# Pauling's rules for exchange matrix elements

**Conventions.** There are $N=2n$ electrons, one on each site, and spins are in units of $\hbar$. The operator $P_{ij}$ exchanges the spins of sites $i\neq j$. It equals $+1$ on their triplet and $-1$ on their singlet, where $\mathbf S_i\cdot\mathbf S_j$ equals $\tfrac14$ and $-\tfrac34$, so

$$P_{ij}=\tfrac12+2\,\mathbf S_i\cdot\mathbf S_j. \tag{1}$$

A singlet pair is $[i,j]=(\uparrow_i\downarrow_j-\downarrow_i\uparrow_j)/\sqrt2=-[j,i]$. A *structure* $|R\rangle$ is a product of $n$ such pairs that uses each site once. It is normalised and has total spin zero.

## Problem 1. Why the minus sign in front of $P_{ij}$?

Let $\Phi$ be a product of $N$ orthonormal orbitals, and $\hat H$ a spin-free electronic Hamiltonian with one- and two-electron terms. Find the spin operator that reproduces $\hat H$ between the states

$$\Psi_\chi=\frac{1}{\sqrt{N!}}\sum_\pi \operatorname{sgn}(\pi)\,(\pi^{r}\Phi)(\pi^{s}\chi),$$

where $\chi$ is a spin function and $\pi^r$, $\pi^s$ permute positions and spins.

**Solution.** The antisymmetriser commutes with $\hat H$, so the double sum over permutations collapses to a single one:

$$\langle\Psi_\chi|\hat H|\Psi_{\chi'}\rangle=\sum_\pi\operatorname{sgn}(\pi)\,\langle\Phi|\hat H|\pi^r\Phi\rangle\,\langle\chi|\pi^s|\chi'\rangle .$$

A permutation that moves three or more electrons leaves a vanishing orbital overlap in every term of $\hat H$. Call the spatial factor $Q$ for the identity and $J_{ij}$ for the transposition of $i$ and $j$. The operator is then

$$H=Q-\sum_{i<j}J_{ij}P_{ij}, \tag{2}$$

and the minus sign is the parity of a transposition.

From here on, (2) is adopted as a model in which $Q$ and the $J_{ij}$ are free real parameters, no longer tied to orthonormal orbitals. A single pair has singlet energy $Q+J_{12}$ and triplet energy $Q-J_{12}$, so a negative $J_{12}$ favours the singlet.

## Problem 2. What is an island, and why does it count twice?

Find the overlap $\langle R|R'\rangle$ of two structures.

**Solution.** Draw the pairs of both structures as links on the same sites. Each site carries one link from $R$ and one from $R'$, so the links form closed loops in which the two kinds alternate. These loops are the *islands*. Each has an even number of links, and a pair common to both structures is an island of two links. Let $L$ be the number of islands.

Colour the sites alternately black and white around each island, and write every singlet with its black site first. If this reverses $r$ singlets in the two structures together, it costs a sign $\eta=(-1)^r$.

A configuration of up and down spins occurs in both structures when the spins are opposite across every link. Each island admits two such alternating patterns, which makes $2^L$ common configurations. With $d$ down spins on black sites, a common configuration has amplitude $2^{-n/2}(-1)^d$ in each reoriented structure. The product of the two amplitudes is $2^{-n}$ whatever $d$ is, and therefore

$$\langle R|R'\rangle=\eta\,2^{L-n}. \tag{3}$$

This is never zero, so one may divide by it. The argument holds whether or not the links cross in the drawing.

## Problem 3. Where do the three coefficients come from?

Evaluate

$$f_{ij}=\frac{\langle R|-P_{ij}|R'\rangle}{\langle R|R'\rangle}.$$

**Solution.** A common rotation of all spins leaves both singlet structures unchanged and can turn $S_i^zS_j^z$ into $S_i^xS_j^x$ or $S_i^yS_j^y$. The three products thus have equal matrix elements, and (1) gives

$$f_{ij}=-\frac12-6\,\frac{\langle R|S_i^zS_j^z|R'\rangle}{\langle R|R'\rangle}.$$

The operator $S_i^zS_j^z$ is diagonal in the spin configurations. The quotient is therefore its plain average over the $2^L$ equally weighted configurations of Problem 2. Within an island the spin reverses at each link, whereas different islands choose their patterns independently. This gives **Pauling's rules**:

| Position of $i$ and $j$ | Average of $S_i^zS_j^z$ | $f_{ij}$ |
|---|---|---|
| One island, odd number of links apart | $-\tfrac14$ | $+1$ |
| One island, even number of links apart | $+\tfrac14$ | $-2$ |
| Different islands | $0$ | $-\tfrac12$ |

Because an island has even length, both ways round it give the same parity. The sign $\eta$ cancels in $f_{ij}$.

## Problem 4. How can an operator with eigenvalues $\pm1$ give $-2$?

Resolve this, and check the three coefficients against total spin zero.

**Solution.** For $R\neq R'$ the ratio $f_{ij}$ is not an expectation value. Two sites an even number of links apart need an island of at least four links, so $L\le n-1$. The matrix element itself then has modulus $2\cdot2^{L-n}\le1$.

The bound is reached by $R=[1,2][3,4]$ and $R'=[1,4][3,2]$. Their overlap is $\tfrac12$, and $P_{13}|R'\rangle=|R\rangle$. The element of $-P_{13}$ is $-1$, and the ratio is $-2$.

For the check, $\sum_j\mathbf S_j|R'\rangle=0$ implies $\sum_{j\ne i}\mathbf S_i\cdot\mathbf S_j|R'\rangle=-\tfrac34|R'\rangle$. By (1),

$$\sum_{j\neq i}f_{ij}=-\frac{N-1}{2}+\frac32=2-n .$$

If $i$ lies in an island of $2m$ sites, it has $m$ partners at odd distance, $m-1$ at even distance and $2n-2m$ outside. The rules give $m-2(m-1)-(n-m)=2-n$, as required.

## Problem 5. Is perfect pairing a separate approximation to the matrix element?

Write down $\langle R|H|R'\rangle$ and set $R'=R$.

**Solution.** Combining (2), (3) and the rules, with each pair of sites counted once,

$$\langle R|H|R'\rangle=\eta\,2^{L-n}\Big(Q+\sum_{\text{odd}}J_{ij}-2\sum_{\text{even}}J_{ij}-\tfrac12\sum_{\text{different}}J_{ij}\Big). \tag{4}$$

For $R'=R$ every pair is its own island, so $L=n$ and $\eta=1$, and no two sites are an even number of links apart. What remains is the **perfect-pairing energy**

$$\langle R|H|R\rangle=Q+\sum_{\text{paired}}J_{ij}-\tfrac12\sum_{\text{unpaired}}J_{ij}. \tag{5}$$

It is the diagonal case of (4) and needs no further premise. Here "unpaired" means that $i$ and $j$ belong to different singlets. Their four spin states are then equally likely, one singlet and three triplets, so the mean of $-P_{ij}$ is $\tfrac14-\tfrac34=-\tfrac12$.

## Problem 6. What simplifies on a honeycomb lattice?

A honeycomb fragment has $N_e$ edges, with $J_{ij}=J$ on the edges and zero otherwise. Suppose it can be covered by nearest-neighbour singlets; such a covering is a Kekulé structure $K$. Find the energy and spin correlations of the nearest-neighbour resonating-valence-bond (RVB) state

$$|\mathrm{RVB}\rangle=\sum_K|K\rangle .$$

**Solution.** The sum is defined once the signs of its terms are fixed. Colour the two sublattices black and white, and write each singlet with its black site first. This one colouring serves every pair of structures, so $\eta=1$ throughout. By (3), the ordered pairs $(K,K')$ then have positive weights that add up to one:

$$w_{KK'}=\frac{2^{L(K,K')-n}}{\langle\mathrm{RVB}|\mathrm{RVB}\rangle}.$$

Every link changes the colour, so two sites of one island are an odd number of links apart when their colours differ, and an even number when they agree. An edge joins opposite colours and hence cannot receive $-2$. If $b$ edges have both ends in one island, the sum of $f_{ij}$ over the edges is $F=b-\tfrac12(N_e-b)$. The energy expectation value is

$$E=Q+J\sum_{K,K'}w_{KK'}F_{KK'},\qquad F=\frac{3b-N_e}{2}. \tag{6}$$

By (1), the coefficients $+1$, $-2$, $-\tfrac12$ correspond to ratios $-\tfrac34$, $+\tfrac34$, $0$ for $\mathbf S_i\cdot\mathbf S_j$. Let $p_{ij}$ be the total weight of the pairs $(K,K')$ in which $i$ and $j$ share an island. Then

$$\langle\mathbf S_i\cdot\mathbf S_j\rangle=\pm\tfrac34\,p_{ij}, \tag{7}$$

with plus for equal colours and minus for opposite colours.

## Problem 7. How much energy does resonance gain on two fused hexagons?

Take a ring of sites $1,\dots,10$ with an extra edge between 1 and 6, so that $n=5$ and $N_e=11$. Odd sites are black. Find $E$ for an assumed model coupling $J$ = −1.5 eV.

**Solution.** Site 1 pairs with 6, 2 or 10, and each choice forces the rest:

$$A=[1,6][3,2][5,4][7,8][9,10],$$

$$B=[1,2][3,4][5,6][7,8][9,10],$$

$$C=[1,10][3,2][5,4][7,6][9,8].$$

In the table, the weight of a mixed pair includes both orders.

| Pair | Islands | Overlap | $b$ | $F$ | Weight |
|---|---|---|---|---|---|
| $AA$, $BB$, $CC$ | five of two sites | $1$ | $5$ | $2$ | $\tfrac{8}{33}$ each |
| $AB$ | $\{1,\dots,6\}$, $\{7,8\}$, $\{9,10\}$ | $\tfrac14$ | $8$ | $\tfrac{13}{2}$ | $\tfrac{4}{33}$ |
| $AC$ | $\{1,6,7,8,9,10\}$, $\{2,3\}$, $\{4,5\}$ | $\tfrac14$ | $8$ | $\tfrac{13}{2}$ | $\tfrac{4}{33}$ |
| $BC$ | the whole perimeter | $\tfrac1{16}$ | $11$ | $11$ | $\tfrac{1}{33}$ |

The weights follow from the squared norm $3+2(\tfrac14+\tfrac14+\tfrac1{16})=\tfrac{33}{8}$. In $BC$ the edge 1–6 is not a link, but its ends lie five links apart on one island, so it too receives $+1$. Equation (6) gives

$$E=Q+\frac{3\cdot8\cdot2+2\cdot4\cdot\tfrac{13}{2}+11}{33}\,J=Q+\frac{37}{11}J .$$

A single structure has the perfect-pairing energy $Q+5J-\tfrac62J=Q+2J$ by (5). Relative to $Q$, the model's energies are −3 eV for one structure and −5.05 eV for the RVB state. Resonance lowers the energy by $\tfrac{15}{11}|J|$, or 2.05 eV.

A shallow minimum just short of $\lambda=1$ appears when the energy of $A+\lambda(B+C)$ is plotted against the admixture $\lambda$ at $J$ = −1.5 eV, so the equal amplitudes of the RVB state are nearly the best choice. The second curve, for $A+\lambda B$, starts from the same perfect-pairing value of −3 eV at $\lambda=0$. Without $C$, however, the energy falls only to −4.35 eV relative to $Q$, against −5.05 eV for the RVB state.

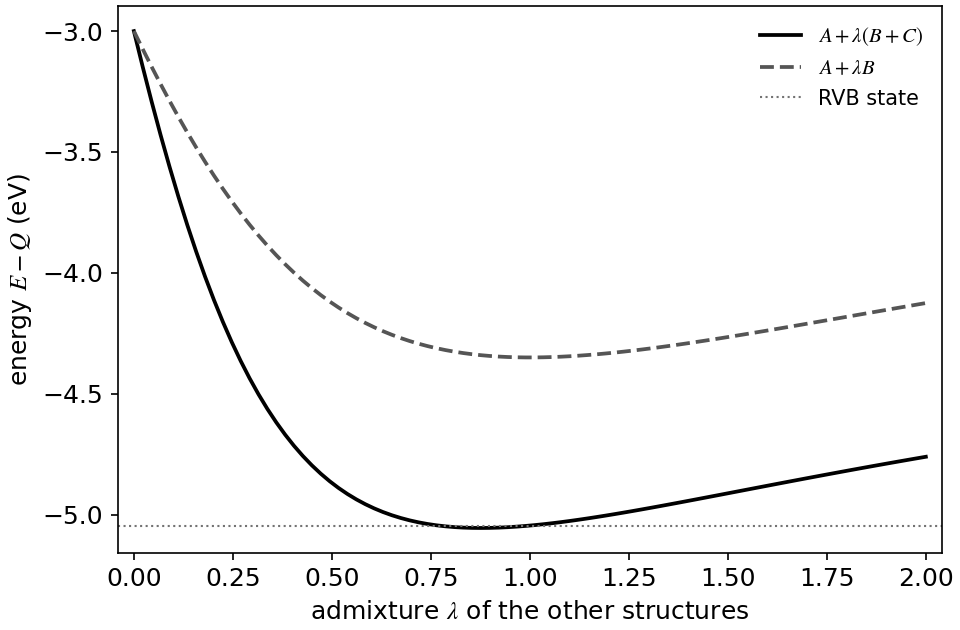

## Problem 8. Which bonds of this fragment carry the energy?

Find the spin correlations on the edges and between site 1 and the other sites.

**Solution.** Add the weights of the rows in which the two sites share an island, and apply (7).

| Sites | Contributing pairs, for the first entry | $p_{ij}$ | $\langle\mathbf S_i\cdot\mathbf S_j\rangle$ |
|---|---|---|---|
| 2–3, 4–5, 7–8, 9–10 | $AA$, $CC$, $AB$, $AC$, $BC$ | $\tfrac{25}{33}$ | −0.568 |
| 1–6 | $AA$, $AB$, $AC$, $BC$ | $\tfrac{17}{33}$ | −0.386 |
| 1–2, 3–4, 5–6, 6–7, 8–9, 1–10 | $BB$, $AB$, $BC$ | $\tfrac{13}{33}$ | −0.295 |
| 1–4, 1–8 | $AB$, $BC$ | $\tfrac{5}{33}$ | −0.114 |
| 1–3, 1–5, 1–7, 1–9 | $AB$, $BC$ | $\tfrac{5}{33}$ | 0.114 |

The first three rows cover the eleven edges. Their $p_{ij}$ add up to $\tfrac{65}{11}$, which is the weighted mean of $b$, and (6) returns $E=Q+\tfrac{37}{11}J$. The four edges of the first row contribute most to the binding.

The positive correlations in the last row come from the coefficient $-2$, which does not enter the nearest-neighbour energy. They complete the sum rule of Problem 4 for site 1:

$$\sum_{j\ne1}\langle\mathbf S_1\cdot\mathbf S_j\rangle=\frac34\cdot\frac{-17-2\cdot13-2\cdot5+4\cdot5}{33}=-\frac34 .$$